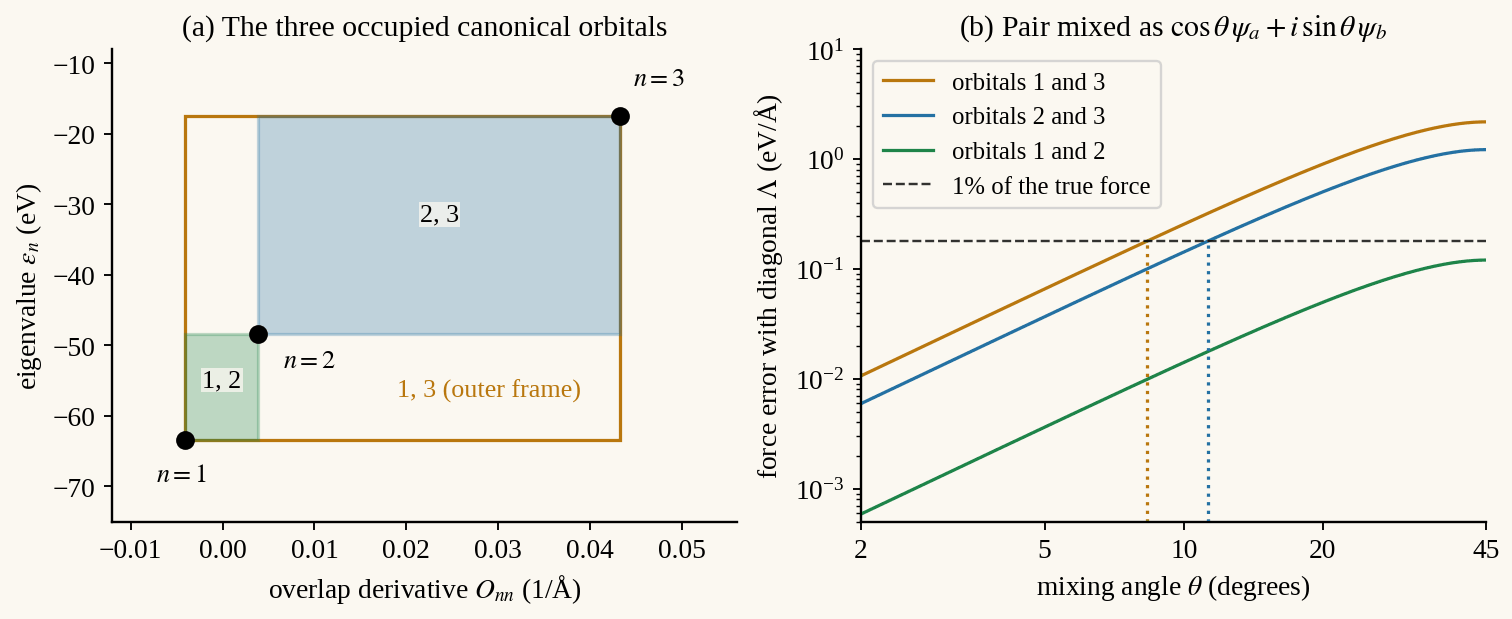

In the projector augmented-wave method, moving an atom changes the condition that keeps the orbitals orthonormal. They must readjust, and the force contains the energy cost. For doubly occupied orbitals this term is $\sum_{mn}\Lambda_{mn}O_{nm}$, where $\Lambda_{mn}=2H_{mn}$ holds the Hamiltonian matrix elements and $O_{nm}$ those of the overlap operator's derivative with respect to the atom's position.

Canonical orbitals make $H$ diagonal, so only the products $\varepsilon_nO_{nn}$ remain. Each black point in panel (a) supplies one such pair of numbers. The system is a one-dimensional mean-field model, six electrons in two wells, and represents no real molecule.

Now mix two of these orbitals, keeping the pair orthonormal. The density and the true force stay the same, but $H$ acquires off-diagonal elements. The simple formula drops them. With real canonical orbitals and the factor $i$ in the mixture, the differences between the two diagonal elements of $H$ and of $O$ both shrink by $\cos2\theta$. Their product shrinks by $\cos^2 2\theta$, and the missing part is the error:

$$\Delta F=(\varepsilon_b-\varepsilon_a)(O_{bb}-O_{aa})\sin^2 2\theta .$$

The prefactor is the area of the rectangle spanned by the two points. Panel (b) is therefore one curve drawn at three heights, each reaching its rectangle's area at 45°. At small angles $\sin^2 2\theta\approx4\theta^2$ (with $\theta$ in radians), so doubling the angle quadruples the error.

The areas also set the range of the simple formula. For a 1% tolerance, about 0.18 eV/Å:

- **Orbitals 1 and 2:** the green rectangle measures roughly 15 eV by 0.008 Å⁻¹, or 0.12 eV/Å. Diagonal $\Lambda$ suffices at every angle.
- **Orbitals 1 and 3:** the outer frame has an area of about 2.2 eV/Å, so $\sin^2 2\theta$ may reach only 0.08. The limit is about 8°.
- **Orbitals 2 and 3:** the smaller blue area allows a little more; its dotted line marks how much.

These limits apply to one pair mixed with this phase. A real mixture also brings in the off-diagonal elements of $O$.